A model fcc alloy has harmonic springs and solutes that push equally on their neighbours with a fixed force. You may choose the second-neighbour spring $f_2$.

**1. Long composition waves along [111] should become unstable first. Which $f_2$ will do?**

Any value to the right of the crossing in panel (a). The jump there is the elastic cost of keeping a long wave coherent, and a short-ranged chemical attraction favours all long waves equally. The lowest curve therefore wins.

**2. You want a pair model with a short cutoff. Which $f_2$ suits it best?**

The value where the three curves in (b) meet at zero. The lattice is elastically isotropic there, so the $1/R^3$ tail vanishes in every direction. At the same $f_2$, panel (a) still shows a jump, now common to all directions. Add it as a separate term for uniform composition; no longer cutoff will supply it.

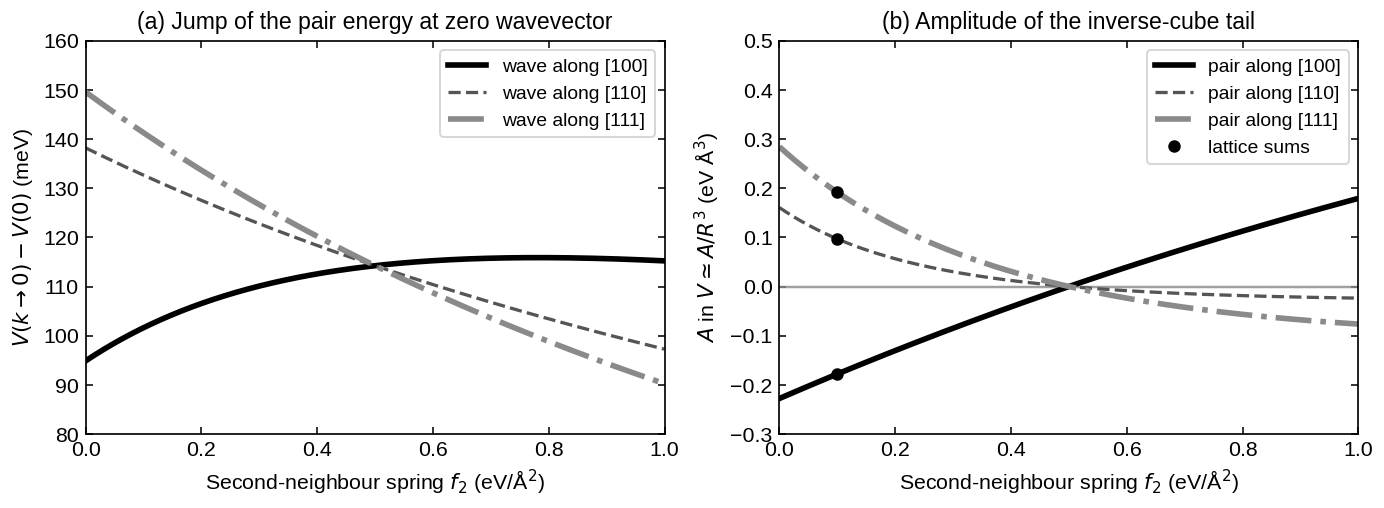

**3. Suppose $|A|\le 0.1$ eV Å$^3$ is tolerable along the three directions drawn. How much freedom is there?**

Roughly $f_2=0.27$ to $0.76$ eV/Å$^2$. The [100] pair sets both limits: its curve is the last to enter the band and the first to leave.

**4. Which $f_2$ gives the widest temperature window where a half-filled crystal would be unstable if stress-free, yet resists every long coherent wave?**

Maximise the lowest curve in (a), since the cheapest wave closes the window. That lower envelope peaks at the crossing, at about 114 meV. With enough chemical attraction, the mean-field width is

$$\Delta T=\frac{0.25\times0.114\ \text{eV}}{8.617\times10^{-5}\ \text{eV/K}}\approx 331\ \text{K}.$$

At the summit of the [100] curve, [111] waves cost only about 100 meV, giving 290 K.

**5. Does that optimum survive if you compare hosts at fixed size misfit instead of fixed force?**

No. With the force fixed, a stiffer lattice is strained less, which helps pull the curves down. With the misfit fixed, a stiffer spring raises the energy of every strain the wave could adopt, or leaves it unchanged, so the window cannot narrow. For the widest one, choose the largest $f_2$ available.